# Dew point limit for the hydrogen reduction of a bump oxide

## Problem

I want to remove an In₂O₃ skin from indium bumps with hydrogen instead of a flux, and I ask how moist the gas may be. I work with a model of this system: a metal M under an oxide $\mathrm{M}_x\mathrm{O}_y$ with $x=2$ and $y=3$. All material parameters, those of water included, are assumed round values, so every numerical result belongs to the model and is no statement about real indium. Per mole of hydrogen the reaction is

$$\frac1y\,\mathrm{M}_x\mathrm{O}_y+\mathrm{H_2(g)}\rightarrow\frac xy\,\mathrm{M}+\mathrm{H_2O(g)}.\tag{1}$$

The process conditions are given as follows.

| Condition | Symbol | Value |
|---|---|---|
| Bump temperature | $T$ | 200 °C |
| Total pressure | $p$ | 100 kPa |
| Hydrogen fraction, pure gas | $f$ | 1 |
| Hydrogen fraction, diluted gas | $f$ | 0.05 |
| Frost point of the supply gas | $T_{\rm in}$ | −50 °C |
| Gas flow | $\dot n$ | 0.001 mol/s |
| Oxidised area of all bumps | $A$ | 100 cm² |
| Oxide thickness | $d$ | 5 nm |
| Time allotted to the reduction | $t_a$ | 60 s |

The assumed parameters of the model are these.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Standard enthalpy of (1), solid metal | $\Delta H_s$ | 65 kJ/mol |
| Standard entropy of (1), solid metal | $\Delta S_s$ | 60 J/(mol K) |
| Melting point of M | $T_m$ | 430 K |
| Enthalpy of melting per mole of M | $\Delta H_m$ | 3 kJ/mol |
| Molar volume of the oxide | $V_{\rm ox}$ | 40 cm³/mol |
| Triple point temperature of water | $T_t$ | 273 K |
| Triple point pressure of water | $p_t$ | 600 Pa |
| Enthalpy of sublimation of ice | $L_{\rm sub}$ | 51 kJ/mol |
| Enthalpy of vaporisation of water | $L_{\rm vap}$ | 45 kJ/mol |

I set myself six tasks.

- **(a)** Derive the condition under which (1) can run forward, and evaluate it at the bump temperature.
- **(b)** Find the highest permitted water content, frost point and dew point in pure hydrogen.
- **(c)** Find how the limit moves with temperature, hydrogen fraction and pressure, and tabulate it for both gases, adding 150, 250 and 300 °C.
- **(d)** Decide whether the supply gas can reduce the oxide, pure and diluted, and find the temperature above which it can.
- **(e)** Find the least amount of pure supply gas and the least time needed to remove the skin, and the frost point that the allotted time requires.
- **(f)** Find how the answers change if the assumed reaction enthalpy is shifted by ±5 kJ/mol.

## Premises and conventions

1. The gas is an ideal mixture of hydrogen (index $h$), water vapour (index $w$) and an inert diluent. Each component has the chemical potential $\mu_j=\mu_j^\circ(T)+RT\ln(p_j/p^\circ)$, where $p^\circ$ is the standard pressure and $R$ = 8.314 J/(mol K). No reaction other than (1) takes place.
2. Metal and oxide are pure, separate phases, both in contact with the gas at the temperature $T$. I set their chemical potentials equal to the standard values, so the model has no pressure, stress, surface or interface terms.
3. The enthalpies and entropies of reaction and of melting, and the two latent heats of water, do not depend on temperature.
4. The fraction $f$ is the mole fraction of hydrogen in the dry part of the gas. Pure hydrogen means $f=1$, whatever moisture it carries.
5. The frost point $T_f$ is the temperature at which the saturation pressure over ice equals $p_w$. The dew point $T_d$ is defined in the same way over liquid water, supercooled below $T_t$. Both refer to the gas at the furnace pressure $p$. In the saturation pressures I omit the volume of the condensed water and any effect of the other gases.
6. Temperatures in formulas are absolute. I obtain Celsius values by subtracting 273.15 K.

## Solution

### (a) The condition for reduction

I take a closed portion of gas with amounts $n_h$ of hydrogen and $n_w$ of water, in contact with metal and oxide. When (1) advances by the extent $\xi$, the hydrogen falls to $n_h-\xi$ and the water rises to $n_w+\xi$. The oxide loses $\xi/y$, the metal gains $x\xi/y$, and the total amount of gas stays the same. At fixed $T$ and $p$ the relation $dG=\sum_j\mu_j\,dn_j$ gives

$$\Delta_rG\equiv\frac{\partial G}{\partial\xi}=\frac xy\,\mu_{\rm M}+\mu_w-\frac1y\,\mu_{\rm ox}-\mu_h .$$

I insert the chemical potentials of premises 1 and 2 and collect the standard values in $\Delta G^\circ=\frac xy\mu_{\rm M}^\circ+\mu_w^\circ-\frac1y\mu_{\rm ox}^\circ-\mu_h^\circ$. One gas molecule stands on each side of (1), so $p^\circ$ cancels:

$$\Delta_rG=\Delta G^\circ(T)+RT\ln r,\qquad r\equiv\frac{p_w}{p_h}=\frac{n_w+\xi}{n_h-\xi}.\tag{2}$$

By the second law, a spontaneous change at fixed $T$ and $p$, with no work other than that of expansion, lowers $G$. Reduction has $d\xi>0$ and therefore requires $\Delta_rG<0$, which is

$$\boxed{\frac{p_w}{p_h}<K(T)\equiv\exp\left(-\frac{\Delta G^\circ(T)}{RT}\right)}\tag{3}$$

For $r>K$ the permitted direction is the reverse one, in which water oxidises the metal. A second differentiation gives

$$\frac{\partial^2G}{\partial\xi^2}=RT\left(\frac1{n_w+\xi}+\frac1{n_h-\xi}\right)>0 ,$$

so the state $r=K$ is the minimum of $G$ along the reaction. Reduction raises $r$ toward $K$ and cannot carry it beyond.

To evaluate $K$ I need the state of the metal. The bumps are at $T$ = 473.15 K, above the assumed melting point, so the model metal is liquid. Solid and liquid have equal chemical potentials at $T_m$, which makes the entropy of melting $\Delta H_m/T_m$. By premise 3 the liquid then differs from the solid by $\Delta H_m(1-T/T_m)$ in chemical potential. Reaction (1) yields $x/y$ moles of metal, so above $T_m$

$$\Delta G^\circ=\Delta H_l-T\Delta S_l,\qquad \Delta H_l=\Delta H_s+\frac xy\Delta H_m,\qquad \Delta S_l=\Delta S_s+\frac xy\frac{\Delta H_m}{T_m}.\tag{4}$$

Below $T_m$ I use $\Delta G^\circ=\Delta H_s-T\Delta S_s$, and the two branches meet at $T_m$. With $x/y=2/3$ the numbers are:

- $\Delta H_l$ = 65 kJ/mol + (2/3)(3 kJ/mol) = 67 kJ/mol.
- $\Delta S_l$ = 60 J/(mol K) + (2/3)(3 kJ/mol)/(430 K) = 64.65 J/(mol K).
- $\Delta G^\circ$ = 67.00 kJ/mol − 30.59 kJ/mol = 36.41 kJ/mol.
- $RT$ = 3.934 kJ/mol, so that $\Delta G^\circ/RT$ = 9.255, a pure number.

The limiting ratio is **$K$ = 9.56 × 10⁻⁵**. The standard Gibbs energy is positive, and the logarithm in (2) outweighs it when the gas holds more than 1.05 × 10⁴ hydrogen molecules for each water molecule.

### (b) From the pressure ratio to the dew point

The dry part of the gas has the pressure $p-p_w$, so by premise 4 the hydrogen pressure is $p_h=f(p-p_w)$. Condition (3) becomes $p_w<fK(p-p_w)$. Collecting the terms in $p_w$, I get

$$p_w<p_w^*=p\,w^*,\qquad w^*=\frac{fK}{1+fK}.\tag{5}$$

A star marks a limiting value, and $w=p_w/p$ is the mole fraction of water. For pure hydrogen the limit is **$w^*$ = 95.6 parts per million (ppm)**, which at 100 kPa is **$p_w^*$ = 9.56 Pa**.

Next I need the saturation pressure $p_s$ as a function of the temperature $\theta$ of the condensed water. The Clapeyron equation is $dp_s/d\theta=L/(\theta\,\Delta v)$, with $L$ the molar latent heat. By premises 1 and 5 the change of molar volume is $\Delta v=R\theta/p_s$, so

$$\frac{d\ln p_s}{d\theta}=\frac{L}{R\theta^2}.$$

The curves for ice and for liquid both pass through the triple point. Integrating from there at constant $L$ gives

$$p_s(\theta)=p_t\exp\left[-\frac LR\left(\frac1\theta-\frac1{T_t}\right)\right].\tag{6}$$

Since $p_s$ rises with $\theta$, an upper limit on the water pressure is an upper limit on the saturation temperature. I set $p_s(T^*)=p_w^*$, take the logarithm and solve for $T^*$:

$$\boxed{T^*=\frac{T_t}{1+(RT_t/L)\,\Lambda}}\tag{7}$$

where, by (3) and (5),

$$\Lambda\equiv\ln\frac{p_t}{p_w^*}=\frac{\Delta G^\circ}{RT}+\ln\frac{p_t}{fp}+\ln(1+fK).\tag{8}$$

With $L=L_{\rm sub}$, equation (7) gives the frost point limit $T_f^*$, and with $L=L_{\rm vap}$ it gives the dew point limit $T_d^*$. I use it for $\Lambda>0$, where the water pressure lies below the triple point pressure and both limits lie below $T_t$.

For pure hydrogen the three terms of (8) are 9.255, −5.116 and 9.56 × 10⁻⁵, and their sum is $\Lambda$ = 4.139. The product $RT_t$ is 2.270 kJ/mol, so the pure number $RT_t/L$ is 0.04451 for ice and 0.05044 for the liquid. Then:

- $T_f^*$ = 273 K/(1 + 0.04451 × 4.139) = 230.5 K, a **frost point limit of -42.6 °C**.
- $T_d^*$ = 273 K/(1 + 0.05044 × 4.139) = 225.8 K, a **dew point limit of -47.3 °C**.

Reduction of the model oxide at 200 °C requires a gas drier than this. The two temperatures describe the same water pressure, and $T_d^*$ is the lower because $L_{\rm vap}<L_{\rm sub}$ makes its denominator in (7) the larger.

The distinction matters when I apply the limit. Suppose that a gas has a dew point over liquid water equal to $T_f^*$. Equation (7) gives $1/T_f^*-1/T_t=R\Lambda/L_{\rm sub}$, and inserting this in (6) with $L_{\rm vap}$ yields

$$\frac{p_w}{p_w^*}=\exp\left[\Lambda\left(1-\frac{L_{\rm vap}}{L_{\rm sub}}\right)\right].$$

That gas holds 1.63 times the limiting amount of water and lies on the oxidising side of (3).

### (c) Temperature, hydrogen fraction and pressure

From (7) I have $dT^*/d\Lambda=-RT^{*2}/L$. Writing (8) as $\Lambda=\ln(p_t/p)+\ln(1+fK)-\ln(fK)$, I find

$$d\Lambda=-d\ln p-\frac{d\ln f+d\ln K}{1+fK}.$$

On either branch of the metal $\ln K=\Delta S/R-\Delta H/RT$, with the enthalpy and entropy of that branch, so $d\ln K/dT=\Delta H/RT^2$. The chain rule gives

$$\frac{\partial T^*}{\partial T}=\frac{\Delta H}{L}\,\frac{(T^*/T)^2}{1+fK},\qquad \frac{\partial T^*}{\partial\ln f}=\frac{RT^{*2}}{L(1+fK)},\qquad \frac{\partial T^*}{\partial\ln p}=\frac{RT^{*2}}{L}.\tag{9}$$

With the positive reaction enthalpy of the model, all three derivatives are positive. At the working point of (b) the frost point limit rises by 0.312 K per kelvin of bump temperature, and its slope with respect to $\ln f$ is 8.66 K. Raising the total pressure raises $T^*$ but leaves the permitted mole fraction $w^*$ in (5) unchanged, because it multiplies $p_w$ and $p_h$ by the same factor.

The table follows from (7) and (8) at 100 kPa. The metal is solid in the first row and liquid in the others, and every entry has $\Lambda>0$.

| $T$ (°C) | $K$ | $T_f^*$, pure (°C) | $T_d^*$, pure (°C) | $T_f^*$, diluted (°C) | $T_d^*$, diluted (°C) |
|---|---|---|---|---|---|
| 150 | 1.29 × 10⁻⁵ | -58.8 | -64.7 | -79.1 | -86.3 |
| 200 | 9.56 × 10⁻⁵ | -42.6 | -47.3 | -65.9 | -72.4 |
| 250 | 4.87 × 10⁻⁴ | -27.6 | -30.9 | -53.9 | -59.5 |
| 300 | 0.00187 | -13.7 | -15.4 | -42.8 | -47.5 |

At 200 °C, dilution to $f$ = 0.05 lowers the frost point limit by 23.3 K. Since $f$ and $K$ enter (5) as a product, heating can make up for this. The diluted gas regains the limit of the pure gas at the temperature $T'$ for which $fK(T')=K(T)$, that is

$$\frac1{T'}=\frac1T+\frac{R}{\Delta H_l}\ln f .$$

For the diluted gas this gives 301 °C.

### (d) The supply gas

The supply has the frost point $T_{\rm in}$ = 223.15 K. Equation (6) with $L_{\rm sub}$ gives $p_w$ = 3.97 Pa, or $w$ = 39.7 ppm. Its pressure ratio is $r=w/[f(1-w)]$, and (2) and (3) combine to $\Delta_rG=RT\ln(r/K)$. At 200 °C I find:

- Pure hydrogen has $r$ = 3.97 × 10⁻⁵ and $\Delta_rG$ = −3.46 kJ/mol, so **reduction is permitted**.
- The diluted gas has $r$ = 7.93 × 10⁻⁴ and $\Delta_rG$ = 8.32 kJ/mol, so **reduction is excluded**, although the frost point is the same.

To find the threshold temperature I hold $r$ fixed and write (2) as $\Delta_rG=\Delta H-T(\Delta S-R\ln r)$. For $r<1$ and $\Delta S>0$ the bracket is positive on both branches, so $\Delta_rG$ falls steadily with temperature and changes sign once. If the zero lies on the liquid branch, it is at

$$T_{\min}=\frac{\Delta H_l}{\Delta S_l-R\ln r}.\tag{10}$$

For pure hydrogen the denominator is 148.9 J/(mol K), which gives $T_{\min}$ = 449.9 K, or **176.8 °C**. For the diluted gas it is 124.0 J/(mol K), which gives $T_{\min}$ = 540.3 K, or **267.1 °C**. Both lie above $T_m$, as (10) requires. It follows that bumps cooled in the pure supply gas pass to the oxidising side 19.9 K before they reach their melting point.

The frost point limit $T_f^*$ from (7) and (8) is plotted against the bump temperature for the liquid metal at $p$ = 100 kPa, in pure hydrogen and in the gas diluted to $f$ = 0.05. A gas can reduce the model oxide only where its frost point lies below the curve for its hydrogen fraction. Both curves rise with temperature and cross the frost point of the supply, −50 °C, at the two thresholds $T_{\min}$, 176.8 °C and 267.1 °C.

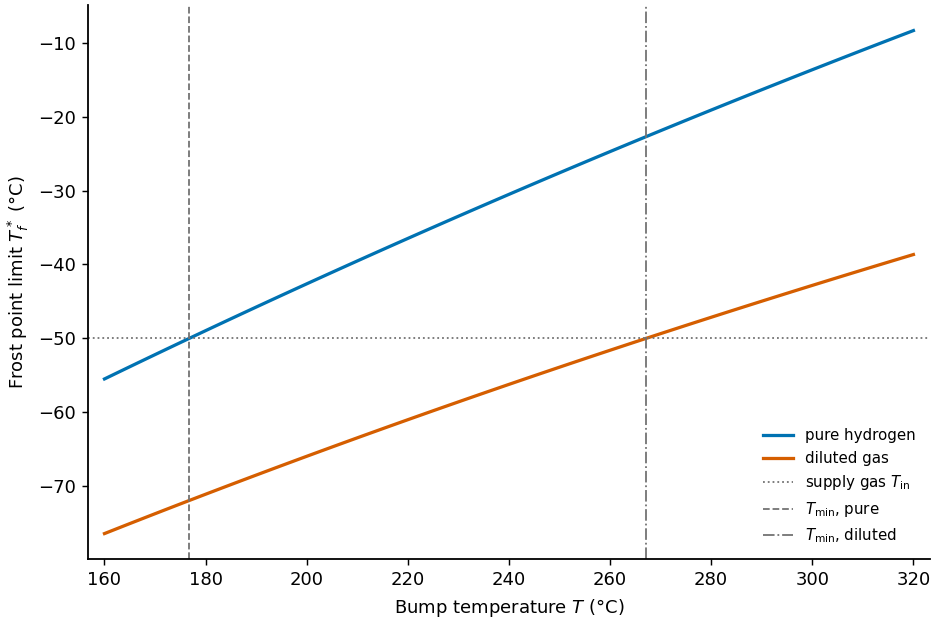

### (e) The gas needed to carry the water away

Condition (3) applies to the gas at the bumps, which contains the water made by the reduction as well as the water supplied. I take the gas to pass the bumps once, at fixed $T$ and $p$. An amount $n$ of supply gas brings $nw$ of water and $nf(1-w)$ of hydrogen. By (a) it can advance the reaction until $r=K$, so the largest extent per mole of gas, $\eta=\xi/n$, obeys

$$\frac{w+\eta}{f(1-w)-\eta}=K .$$

Solving for $\eta$ and using (5), I obtain

$$\eta=\frac{fK(1-w)-w}{1+K}=\frac{1+fK}{1+K}\,(w^*-w).\tag{11}$$

For $f=1$ this is $\eta=w^*-w$, here 95.6 ppm − 39.7 ppm = 55.9 ppm.

I take the volume of the skin as $Ad$. It contains $Ad/V_{\rm ox}$ moles of oxide, each of which yields $y$ moles of water, so complete removal needs the extent

$$\xi_{\rm tot}=\frac{yAd}{V_{\rm ox}}.$$

This is 3 × (100 cm²)(5.00 × 10⁻⁷ cm)/(40 cm³/mol) = 3.75 × 10⁻⁶ mol. The amount of gas and the time $t=n/\dot n$ must therefore satisfy

$$n\ge\frac{\xi_{\rm tot}}{\eta},\qquad t\ge\frac{\xi_{\rm tot}}{\dot n\,\eta}.\tag{12}$$

The least amount is **0.0670 mol**, and at 0.001 mol/s the least time is **67.0 s**. For hydrogen with no moisture at all, $\eta=w^*$ and the bound is 39.2 s. As the supply approaches the limit of (b), $\eta$ goes to zero and the bound diverges. Since I have used no rate law, (12) is a necessary condition and sets no upper bound on the time.

The least time exceeds the allotted 60 s, so the supply gas satisfies (3) and still cannot remove the whole skin in that time. To find how dry it would have to be, I put $t=t_a$ and $f=1$ in (12):

$$w\le w^*-\frac{\xi_{\rm tot}}{\dot n\,t_a}.\tag{13}$$

The subtracted term is 62.5 ppm, which leaves $w\le$ 33.1 ppm, or a water pressure of at most 3.31 Pa. With this pressure in place of $p_w^*$, equation (7) gives a highest **frost point of -51.5 °C**, or a dew point of -56.9 °C. The frost point lies 8.8 K below the equilibrium limit.

### (f) Dependence on the assumed enthalpy

A shift $\delta$ of the reaction enthalpy at fixed entropy adds $\delta$ to $\Delta G^\circ$ and multiplies $K$ by $\exp(-\delta/RT)$. Thus $\partial\ln K/\partial\delta=-1/RT$, and the chain rule of (c) gives

$$\frac{\partial T^*}{\partial\delta}=-\frac{T^{*2}}{LT(1+fK)}.\tag{14}$$

For the frost point limit in pure hydrogen at 200 °C the slope is −2.20 K per kJ/mol. For the finite shifts I return to (7) and (8). Lowering the enthalpy by 5 kJ/mol multiplies $K$ by 3.56 and moves the frost point limit to **-31.1 °C**. Raising it by the same amount divides $K$ by that factor and moves the limit to **-53.1 °C**, which is below the frost point of the supply.

By (2), the shift also adds $\delta$ to the value of $\Delta_rG$ found in (d). The pure supply gas therefore remains reducing for the model oxide at 200 °C as long as $\delta$ is less than 3.46 kJ/mol.